Threshold shift of an ultrathin channel when its thickness is slightly wrong

Conventions. My transistor is n-channel, and z runs across the body. Hard walls stand at z = 0 and z = t. The confinement mass m is the effective mass for motion along z, and q > 0 is the elementary charge. I count the confinement energy from the conduction-band edge of the body. A thickness error δt is positive when the body is too thick. Each device has one thickness over its whole area, so fluctuation here means a difference between devices.

PROBLEM 1. The lowest subband

The potential energy is uniform between the walls. Which confinement energies are allowed, and which is lowest?

Solution. Between the walls I have

−(ħ²/2m) ψ″ = E ψ, with ψ(0) = ψ(t) = 0.

Multiplying by ψ* and integrating by parts gives, for a normalised state,

E = (ħ²/2m) ∫₀ᵗ |ψ′|² dz.

This is positive, because a constant ψ that vanishes at the walls is zero everywhere. I can therefore set E = ħ²k²/(2m) with k > 0. The condition at z = 0 leaves ψ ∝ sin kz, and the condition at z = t requires kt = jπ with j = 1, 2, 3, … Hence

E_j = j² π²ħ²/(2mt²),
E₁ = π²ħ²/(2mt²), ψ₁ = √(2/t) sin(πz/t).

The second subband lies 3E₁ above the first.

PROBLEM 2. How the subband moves with thickness

Find dE₁/dt, and trace it to the kinetic energy of the confined electron.

Solution. I measure position in units of the thickness, z = ts. The walls then stay at s = 0 and s = 1, and the Hamiltonian becomes

H = −(ħ²/2mt²) d²/ds².

The thickness survives in the prefactor alone, so every level scales as 1/t². Therefore

dE₁/dt = −2E₁/t = −π²ħ²/(mt³).

The energy E₁ is entirely kinetic, since the potential energy is zero on this scale. As a check I evaluate it from the wave function:

(ħ²/2m) ∫₀ᵗ |ψ₁′|² dz = (ħ²/2m)(π²/t²) = E₁.

A thicker body lowers the kinetic energy and with it the subband. One power of 1/t beyond E₁ itself gives the cube in the slope.

PROBLEM 3. From subband energy to threshold voltage

I define the threshold V_T as the gate voltage at which the electron sheet density reaches a fixed value n_T. How does V_T depend on t?

Solution. My premises are these:
– the drain bias is zero, and the Fermi level is the zero of energy;
– the body holds no fixed charge, and the potential drop across it is neglected;
– the lowest subband alone is occupied;
– the insulator capacitance per area C does not depend on t.

Let U be the energy of the band edge in the body, and let V₀ be the gate voltage that brings U to zero when the body is empty. I take V₀ as independent of t as well. A sheet density n puts the charge −qn per area in the body and +qn on the gate, which costs a voltage qn/C across the insulator. So

U = −q(V_G − V₀) + q²n/C.

For the density I need the states in the plane. With two spins and an in-plane mass m_p, the density of states per area is D = m_p/(πħ²), which contains no t. Integrating D times the Fermi function upward from U + E₁ gives

n = D k_BT ln{1 + exp[−(U + E₁)/k_BT]}.

At threshold n = n_T. Solving for U,

U = −E₁ − a, a = k_BT ln[exp(n_T/(D k_BT)) − 1].

I put this into the electrostatic relation and find

V_T = V₀ + qn_T/C + (E₁ + a)/q.

At fixed temperature, E₁/q is the one term that contains t. A change of the subband energy therefore appears in the threshold volt for electron-volt. To first order in δt,

δV_T = (1/q)(dE₁/dt) δt = −π²ħ² δt/(q m t³).

The minus sign says that a thicker body turns on at a lower gate voltage.

PROBLEM 4. A thickness error of finite size

Replace the first-order shift by the full one within the same model. Which sign of error shifts the threshold more?

Solution. I subtract the two subband energies directly:

ΔV_T = (π²ħ²/2qm) [1/(t + δt)² − 1/t²].

Over a common denominator the bracket is −(2t δt + δt²)/[t²(t + δt)²]. With e = δt/t this becomes

ΔV_T = −(π²ħ² δt/(q m t³)) · (1 + e/2)/(1 + e)².

The last factor tends to 1 as e → 0, which returns the first-order law. Its logarithm has the derivative

1/(2 + e) − 2/(1 + e) = −(3 + e)/[(2 + e)(1 + e)],

which is negative for e > −1. The factor is thus above 1 for a thinned body and below 1 for a thickened one. For errors of equal size, thinning shifts the threshold more.

PROBLEM 5. A population of devices

Half of the devices have thickness t + σ and half have t − σ, with 0 < σ < t. The mean thickness is t and its standard deviation is σ. Find the standard deviation of V_T and the displacement of its mean from the value at thickness t.

Solution. For two equally frequent values, the standard deviation is half their difference:

σ_V = (π²ħ²/2qm) · ½[1/(t − σ)² − 1/(t + σ)²]
= π²ħ² σt/[q m (t² − σ²)²].

The mean of the two values, less the value at t, is

Δ_mean = (π²ħ²/2qm) · σ²(3t² − σ²)/[t²(t² − σ²)²].

For σ ≪ t the leading terms are

σ_V ≈ π²ħ²σ/(q m t³),
Δ_mean ≈ 3π²ħ²σ²/(2q m t⁴).

The spread is of first order in σ. The mean moves upward in second order, because the thin devices gain more than the thick ones lose. Thickness errors that average to zero do not give threshold errors that average to zero.

PROBLEM 6. An ultrathin film against a uniform monolayer

Two films, a and b, carry the same small error δt. Compare their shifts. Then compare either film with a channel that is one identical layer in every device.

Solution. The first-order law gives

δV_a/δV_b = m_b t_b³/(m_a t_a³).

At equal mass, halving the thickness multiplies the shift by 8. An ultrathin silicon film follows the same law when I model it with hard walls, its own confinement mass and one occupied subband. Its sensitivity then rises as 1/t³ as it is thinned.

For the monolayer I need no hard-wall formula. Let its band edge be any differentiable function E(t) of thickness. The thickness term in the threshold is (1/q)(dE/dt) δt, and identical layers have δt = 0. The term vanishes whatever the slope is. The advantage of the uniform monolayer comes from the absent error; the slope need not be small. This conclusion covers the thickness term alone.

PROBLEM 7. A 4 nm indium oxide channel

I model the channel by hard walls and an assumed isotropic mass of 0.3 m₀, where m₀ is the free-electron mass. The assumed thickness error is 0.2 nm in either direction. The temperature is 300 K, and I set the threshold density at n_T = 1 × 10¹¹ cm⁻². Find the threshold shifts, test the one-subband premise, and find the thinning that raises V_T by 10 mV.

Solution. All results below belong to this model.

(a) Subband and slope. Problem 1 gives E₁ = 78.3 meV. The slope of the threshold is

dV_T/dt = −π²ħ²/(q m t³) = −39.2 mV/nm.

(b) Shifts. I set the first-order law beside the full difference from Problem 4:

Body too thick by 0.2 nm: first order −7.83 mV, full −7.28 mV.
Body too thin by 0.2 nm: first order 7.83 mV, full 8.46 mV.

The thinned device has the larger shift, as Problem 4 requires.

The first-order law is compared with the full threshold shift as δt varies, at a nominal thickness of 4 nm and a mass of 0.3 m₀. The two curves touch at δt = 0, and on either side the full shift lies above the straight line. The first-order law therefore understates the rise for a thinned body and overstates the drop for a thickened one.

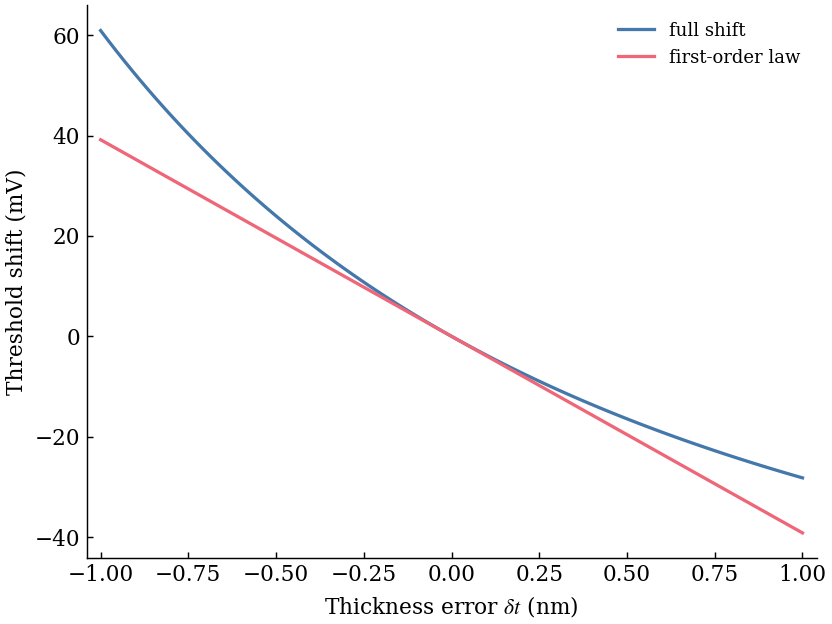

(c) Spread. If half the devices are too thick and half too thin by this amount, Problem 5 gives σ_V = 7.87 mV. The mean threshold lies 0.590 mV above that of a device with the nominal thickness.

(d) One-subband premise. I repeat the threshold calculation with three subbands, at E₁, 4E₁ and 9E₁. The density condition becomes

n_T = D k_BT Σ_j ln{1 + exp[−(U + j²E₁)/k_BT]}, j = 1, 2, 3.

I solve it for U at the nominal thickness and again for the body that is too thick. The difference in −U/q is the threshold shift, since V₀ + qn_T/C cancels. It comes to −7.287 mV, against −7.283 mV with one subband. Including the second and third subbands changes this shift by less than one percent.

(e) Allowed thinning. Let t′ be the thickness at which the threshold has risen by v. Since E₁ scales as 1/t²,

E₁(t²/t′² − 1) = qv, so t′ = t/√(1 + qv/E₁).

For v = 10 mV this gives t′ = 3.77 nm, a thinning of 0.233 nm. The first-order law would allow 0.255 nm. That is too generous, because the slope steepens as the body thins.

(f) A thinner version. At 2 nm and the same mass, the slope is −313 mV/nm, which is 8 times the value in (a).